# A wrong Morse parametrisation: $D_0$ inserted for $D_e$

## Premises

Two nuclei of reduced mass $\mu$ move non-relativistically in the potential

$$V=D_e\left(1-e^{-aq}\right)^2,\qquad q=r-r_e .$$

The vibrational problem is posed on the whole line, $-\infty<q<\infty$. The constants $\omega_e$, $\omega_ex_e$, $B_e=\hbar^2/(2\mu r_e^2)$ and $\alpha_e$ are energies. The depth $D_e$ is measured from the minimum, and the dissociation energy $D_0=D_e-E_0$ from the lowest level with rotational quantum number $J=0$.

The relations used, derived below, are

$$E_v=\omega_e\left(v+\tfrac12\right)-\omega_ex_e\left(v+\tfrac12\right)^2, \tag{1}$$

$$\omega_e=\hbar a\sqrt{\frac{2D_e}{\mu}},\qquad \omega_ex_e=\frac{\hbar^2a^2}{2\mu}=\frac{\omega_e^2}{4D_e}, \tag{2}$$

$$v_{\max}=\left\lceil\lambda-\tfrac12\right\rceil-1,\qquad \lambda=\frac{\omega_e}{2\,\omega_ex_e}=\frac{2D_e}{\omega_e}, \tag{3}$$

$$\alpha_e=\frac{6}{\omega_e}\left[\sqrt{\omega_ex_e\,B_e^3}-B_e^2\right]. \tag{4}$$

The Pekeris relation (4) gives the slope in $B_v=B_e-\alpha_e(v+\tfrac12)$, to leading order in $1/\lambda$ at fixed $v$.

**Problem.** A model of the process gas HCl has masses 1.008 amu and 34.969 amu, and the assumed parameters $D_0$ = 4.4 eV, $\omega_e$ = 0.37 eV and $r_e$ = 1.3 Å. Hence $B_e$ = 1.26 meV. Find $\omega_ex_e$, $a$, $v_{\max}$ and $\alpha_e$. All numbers below belong to this model.

## The wrong attempt

A tilde marks each result of the wrong attempt.

1. Take the dissociation energy as the depth: $\tilde D_e=D_0$ = 4.4 eV.
2. From (2), $\widetilde{\omega_ex_e}=\omega_e^2/(4D_0)$ = 7.78 meV and $\tilde a$ = 1.910 Å⁻¹.
3. From (3), $\tilde\lambda$ = 23.78 and $\tilde v_{\max}$ = 23.
4. From (4), $\tilde\alpha_e$ = 0.0383 meV.

## The symptom

Recompute the dissociation energy from the spectrum just built:

$$\tilde D_0=\tilde D_e-\tilde E_0=D_0-\frac{\omega_e}{2}+\frac{\omega_e^2}{16D_0}.$$

This is 4.22 eV, against the input of 4.4 eV. The potential misses its own datum by 183 meV, which is its zero-point energy.

A check of the curvature cannot reveal the slip. By (2), $V''(r_e)=2D_ea^2=\mu\omega_e^2/\hbar^2$ for whichever depth is inserted.

## The faulty line

Line 1 is at fault. The depth in (2) is counted from the minimum, whereas $D_0$ is counted from $E_0$. Setting $\tilde D_e=D_0$ and then forming $\tilde D_e-\tilde E_0$ removes a zero-point energy twice. Lines 2 to 4 inherit the error.

## The mended derivation

**Spectrum.** Define $\varepsilon=\hbar^2a^2/(2\mu)$ and $\lambda=\sqrt{D_e/\varepsilon}$. Put $z=2\lambda e^{-aq}$ and $E=D_e-\varepsilon s^2$ with $s\ge0$. The Schrödinger equation for $J=0$ becomes

$$z^2\psi''+z\psi'+\left(\lambda z-\tfrac14z^2-s^2\right)\psi=0 .$$

The substitution $\psi=z^se^{-z/2}F(z)$ gives Kummer's equation,

$$zF''+(2s+1-z)F'+\left(\lambda-s-\tfrac12\right)F=0 .$$

The norm is proportional to $\int_0^\infty|\psi|^2\,dz/z$. Convergence at $z=0$ requires the regular solution and $s>0$. Convergence at infinity requires the series for $F$ to terminate, so $\lambda-s-\tfrac12=v=0,1,2,\dots$ Then

$$E_v=\varepsilon\left[\lambda^2-\left(\lambda-v-\tfrac12\right)^2\right].$$

This is (1) with $\omega_e=2\varepsilon\lambda$ and $\omega_ex_e=\varepsilon$, which gives (2). The strict inequality $v<\lambda-\tfrac12$ gives (3).

**Rotation.** To first order in $J(J+1)$, and with $1/r^2$ expanded to second order in $q$,

$$B_v=B_e\left[1-\frac{2\langle q\rangle}{r_e}+\frac{3\langle q^2\rangle}{r_e^2}\right].$$

To leading order in $1/\lambda$, the harmonic value $\langle q^2\rangle=(v+\tfrac12)/(\lambda a^2)$ applies. In a stationary state $\langle V'\rangle=0$, and $V'=D_ea^2(2q-3aq^2+\dots)$, so $\langle q\rangle=\tfrac32a\langle q^2\rangle$. With $\lambda a^2r_e^2=\omega_e/(2B_e)$,

$$\alpha_e=\frac{6B_e^2}{\omega_e}\,(ar_e-1).$$

Since $ar_e=\sqrt{\omega_ex_e/B_e}$, this is (4).

**Depth from the data.** Equations (1) and (2) at $v=0$ give

$$D_0=D_e-\frac{\omega_e}{2}+\frac{\omega_e^2}{16D_e}=D_e\left(1-\frac1{2\lambda}\right)^2 .$$

A bound level requires $\lambda>\tfrac12$, so $\sqrt{D_0}=\sqrt{D_e}-\omega_e/(4\sqrt{D_e})$. The positive root for $\sqrt{D_e}$ yields the replacement for line 1:

$$\boxed{D_e=\tfrac14\left(\sqrt{D_0}+\sqrt{D_0+\omega_e}\right)^2}$$

For the model, $D_e$ = 4.583 eV and $\lambda$ = 24.77. The spectrum now returns the input $D_0$.

## Size of the error

At fixed $\omega_e$, $\mu$ and $r_e$, the ratio $D_0/D_e$ above gives

$$\frac{\widetilde{\omega_ex_e}}{\omega_ex_e}=\left(\frac{2\lambda}{2\lambda-1}\right)^2,\qquad \frac{\tilde a}{a}=\frac{2\lambda}{2\lambda-1},\qquad \tilde\lambda=\lambda-1+\frac1{4\lambda},$$

and, for $ar_e\ne1$,

$$\frac{\tilde\alpha_e-\alpha_e}{\alpha_e}=\frac{ar_e}{ar_e-1}\,\frac{1}{2\lambda-1}.$$

| Quantity | Wrong | Mended | Error (%) |
|---|---|---|---|
| $D_e$ (eV) | 4.400 | 4.583 | −4.0 |
| $\omega_ex_e$ (meV) | 7.78 | 7.47 | 4.2 |
| $a$ (Å⁻¹) | 1.910 | 1.871 | 2.1 |
| $\alpha_e$ (meV) | 0.0383 | 0.0370 | 3.5 |
| $E_1-E_0$ (meV) | 354.4 | 355.1 | −0.18 |

The fundamental $E_1-E_0=\omega_e-2\,\omega_ex_e$ has less than a tenth of the relative error of the anharmonicity. The wrong potential also loses one bound level: it ends at $v$ = 23, and the mended one at $v$ = 24.

The relative error of each of four results of the wrong attempt is plotted against $D_0$, with $\omega_e$ = 0.37 eV, $r_e$ = 1.3 Å and $\mu$ held fixed. The slip makes $\omega_ex_e$, $\alpha_e$ and $a$ too large and the fundamental $E_1-E_0$ too small, most of all in a shallow well, where the zero-point energy is a larger part of the depth. The fundamental is the least affected over the whole range, and at the marked HCl model its error is only −0.18%.

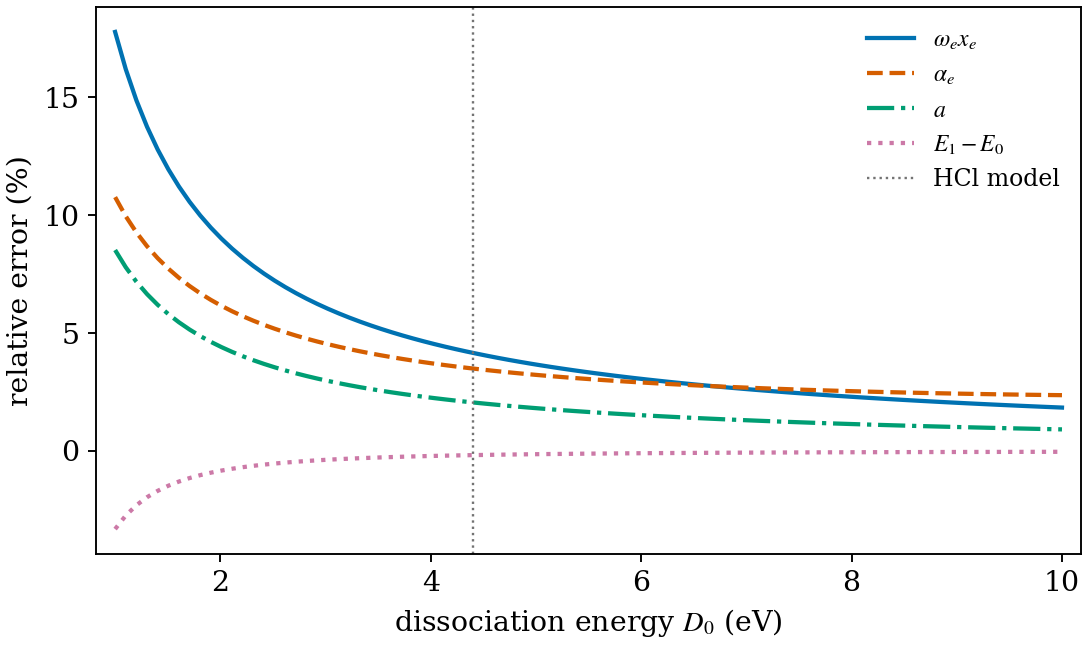

